## Who pays for the friction?

**Student:** Two motors turn, one wafer rubs. I'd expect the platen and carrier drives to share the friction power.

**Lecturer:** At matched speeds they don't. Let me fix the model first. We look down on the pad, and counterclockwise is positive. The platen turns about a fixed axis $O$, the carrier about a fixed axis $C$ through the wafer centre, at distance $d$ from $O$. Put the origin at $C$, with $x$ pointing away from $O$ and $y$ a quarter turn counterclockwise from $x$. The wafer is a disc of radius $R$ and area $A=\pi R^2$, wholly on the pad.

The pad surface and the wafer each move as a rigid body, at constant angular speed. The pressure $p$ is uniform. Friction has magnitude $\mu p$ per area, with constant $\mu$, and opposes sliding. $T_p$ and $T_c$ are the torques that the platen and carrier drives supply against wafer–pad friction; bearing losses and other contacts with the pad are left out.

The claim: if both turn **in the same sense** at angular speed $\Omega$, then

$$P=\mu pA\,\Omega d,\qquad T_p=\mu pA\,d,\qquad T_c=0 .$$

**Student:** Why insist on the same sense? Equal speeds are equal speeds.

**Lecturer:** Let the signed angular velocities be $\Omega_p$ and $\Omega_c$, and put $\varepsilon=\Omega_p-\Omega_c$. At the wafer point $(x,y)$ the pad moves with velocity $\Omega_p(-y,\;d+x)$ and the wafer with $\Omega_c(-y,\;x)$. The pad's velocity relative to the wafer is

$$\mathbf v=(-\varepsilon y,\;\Omega_p d+\varepsilon x).$$

Same sense gives $\varepsilon=0$. Opposite sense gives $\varepsilon=2\Omega_p$, and the sliding velocity then varies across the wafer.

### First derivation: forces and lever arms

**Student:** Fine, same sense. Show me the torques.

**Lecturer:** With $\varepsilon=0$ the sliding velocity is $\mathbf v=(0,\Omega d)$ at every point. The pad therefore drags each wafer element along $+y$ with force $\mu p\,dA$, and the wafer pulls the pad along $-y$ with the same magnitude.

About $C$, a force along $+y$ has lever arm $x$. The friction torque on the wafer is

$$\int \mu p\,x\,dA=\mu p\int_0^R\!\!\int_0^{2\pi}(s\cos\theta)\,s\,d\theta\,ds=0 .$$

At constant speed the drive torque balances the friction torque, so $T_c=0$.

About $O$, the lever arm is $d+x$. The friction torque on the pad is

$$-\int\mu p\,(d+x)\,dA=-\mu pA\,d ,$$

so the platen drive supplies $T_p=+\mu pA\,d$. The powers are

$$T_p\Omega=\mu pA\,\Omega d,\qquad T_c\Omega=0 .$$

The power dissipated in the contact is friction per area times sliding speed, integrated: $\int\mu p\,\Omega d\,dA=\mu pA\,\Omega d$. The account closes.

**Student:** But the wafer feels a net force $\mu pA$. Something has to hold it.

**Lecturer:** The carrier bearing does. Its axis is fixed, so that holding force does no work.

**Student:** And the wafer elements do move. Friction must do work on them.

**Lecturer:** It does, with both signs. A wafer element has $y$-velocity $\Omega x$, so friction feeds it power $\mu p\,\Omega x$ per area. On the outer half, $x>0$, friction drives the wafer forward with total power

$$\mu p\,\Omega\int_{x>0}x\,dA=\tfrac23\,\mu p\,\Omega R^3 .$$

On the inner half it takes the same amount back. The rigid wafer passes the power across, and the carrier motor adds nothing.

### Second derivation: energy and symmetry

**Student:** That rests on a lever-arm integral. Can you convince me without one?

**Lecturer:** Yes. Start with the total power. View the motion from a frame that turns with the platen. The pad is at rest there, and the wafer has angular velocity $\Omega-\Omega=0$: it keeps its orientation while its centre circles $O$ at radius $d$. Every wafer point therefore traces a circle of radius $d$. One turn gives a sliding path $2\pi d$ and friction work $\mu pA\cdot2\pi d$. There are $\Omega/2\pi$ turns per unit time, so

$$P=\mu pA\,\Omega d .$$

**Student:** That's the total. It says nothing about who pays.

**Lecturer:** For the split, let the two speeds differ, and define the dissipated power

$$D(\Omega_p,\Omega_c)=\mu p\int|\mathbf v|\,dA,\qquad |\mathbf v|^2=(\Omega_pd+\varepsilon x)^2+\varepsilon^2y^2 .$$

The traction on the wafer is $\boldsymbol\tau=\mu p\,\mathbf v/|\mathbf v|$, and on the pad $-\boldsymbol\tau$. The drives balance friction on each body. So for any trial angular velocities $\omega_p,\omega_c$, with the actual tractions kept,

$$T_p\omega_p+T_c\omega_c=\int\boldsymbol\tau\cdot\mathbf u\,dA ,$$

where $\mathbf u$ is the sliding velocity that the trial values would give. This is the principle of virtual power. Use it twice.

1. Take the actual values as trial values. Then $\mathbf u=\mathbf v$ and
$$T_p\Omega_p+T_c\Omega_c=D .$$
2. Take $\omega_p=0$. Since $\mathbf v$ is linear in the angular velocities, $\mathbf u=\omega_c\,\partial\mathbf v/\partial\Omega_c$. Also $\boldsymbol\tau\cdot\partial\mathbf v/\partial\Omega_c=\mu p\,\partial|\mathbf v|/\partial\Omega_c$. Hence
$$T_c=\frac{\partial D}{\partial\Omega_c}.$$

**Student:** Now you'll have to do the integral after all.

**Lecturer:** No, I use a mirror. Replace $x$ by $-x$. The disc maps onto itself, and $|\mathbf v|$ becomes what it would be with $-\varepsilon$ in place of $\varepsilon$. So at fixed $\Omega_p$, $D$ is an even function of $\varepsilon$. It is also smooth near $\varepsilon=0$, because $|\mathbf v|\ge\Omega_pd-|\varepsilon|R>0$ there. A smooth even function has zero slope at the origin, and changing $\Omega_c$ at fixed $\Omega_p$ changes $\varepsilon$ alone. At matched speeds, therefore, $T_c=0$.

Step 1 then leaves $T_p\Omega=D=P$, so $T_p=P/\Omega=\mu pA\,d$.

The carrier torque passes through zero where the two speeds match, and there the platen torque equals $\mu pA\,d$. The curves show both drive torques, divided by $\mu pA\,d$, against $\Omega_c/\Omega_p$ at fixed $\Omega_p$, $\mu$ and uniform $p$, with $R/d$ = 0.667. A slower carrier has to be held back by its drive, and a faster one has to be driven.

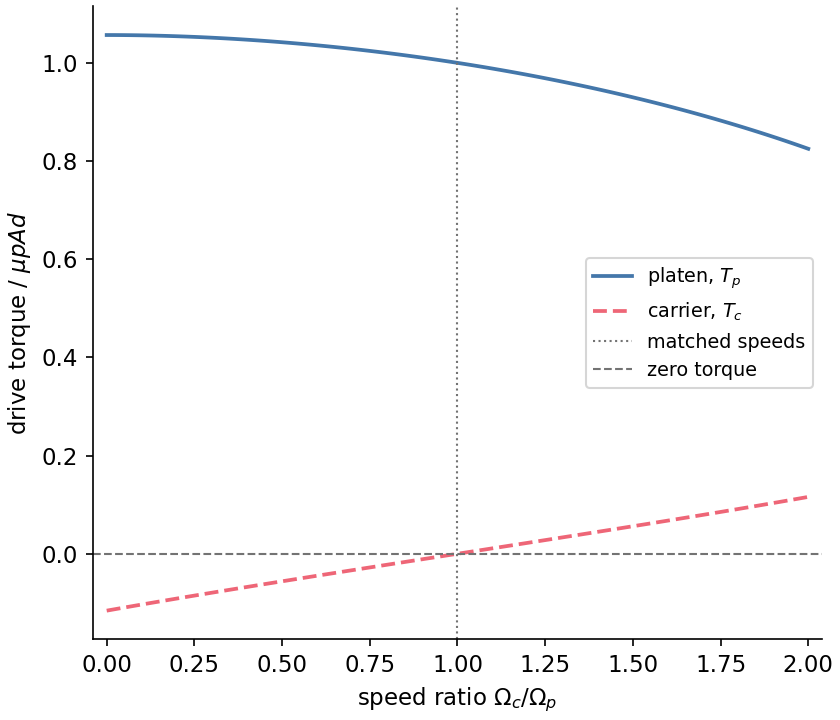

### Numbers for a copper wafer

**Student:** Put it on a machine.

**Lecturer:** Take a 200 mm wafer with a copper film on a soft pad, at a low pressure of 7 kPa, with $d$ = 150 mm and both axes making 1.5 turns per second. The friction coefficient is assumed to be 0.3, so the results are those of the model.

| Quantity | Value |
|---|---|
| Friction force $\mu pA$ | 66.0 N |
| Platen torque $T_p$ | 9.90 N m |
| Carrier torque $T_c$ | 0 |
| Friction power $P$ | 93.3 W |
| Power passed across the wafer, $\tfrac23\mu p\,\Omega R^3$ | 13.2 W |

**Student:** Suppose the pressure isn't uniform. Does the platen still pay for everything?

**Lecturer:** That depends on the direction of the tilt. Let the pressure be $p(1+gx/R)$ with $|g|<1$. The total load stays $pA$, but its centre moves to

$$\bar x=\frac{1}{pA}\int p\left(1+\frac{gx}{R}\right)x\,dA=\frac{gR}{4}.$$

The lever arms of the first derivation now give

$$T_c=-\mu pA\,\bar x,\qquad T_p=\mu pA\,(d+\bar x).$$

The sum $(T_p+T_c)\Omega$ is still $\mu pA\,\Omega d$. For an assumed $g$ = 0.2, $\bar x$ is 5 mm. The platen drive then supplies 96.4 W and the carrier drive −3.11 W. The minus sign means that the carrier drive brakes: friction pushes the wafer forward.

**Student:** And if the pressure tilts along the sliding direction, $y$?

**Lecturer:** Then $\int p\,x\,dA$ stays zero, and so does $T_c$. Friction along $y$ has no lever arm from a shift along $y$.

### What each route assumes

**Student:** So are the two derivations really resting on different things?

**Lecturer:** They share the mechanics: fixed axes, constant and equal angular velocities in the same sense, rigid motion of pad surface and wafer, and friction $\mu p$ against the sliding direction. Beyond that they differ.

- **Forces and lever arms.** This route needs $\int p\,x\,dA=0$, which uniform pressure on a centred disc provides. It uses $\mu$ at the single sliding speed $\Omega d$, so how $\mu$ would change at another speed doesn't enter.
- **Energy and symmetry.** This route needs the wafer and its pressure to be mirror-symmetric under $x\to-x$. It compares $D$ at neighbouring speeds, so it holds $\mu$ and $p$ fixed while $\Omega_c$ varies. It also needs $d>0$, so that $|\mathbf v|$ stays above zero and $D$ is smooth at the match.

**Student:** So the carrier motor turns the wafer for free.

**Lecturer:** Against wafer–pad friction, under these premises, yes. The platen drive pays $\mu pA\,\Omega d$, and that is the whole bill.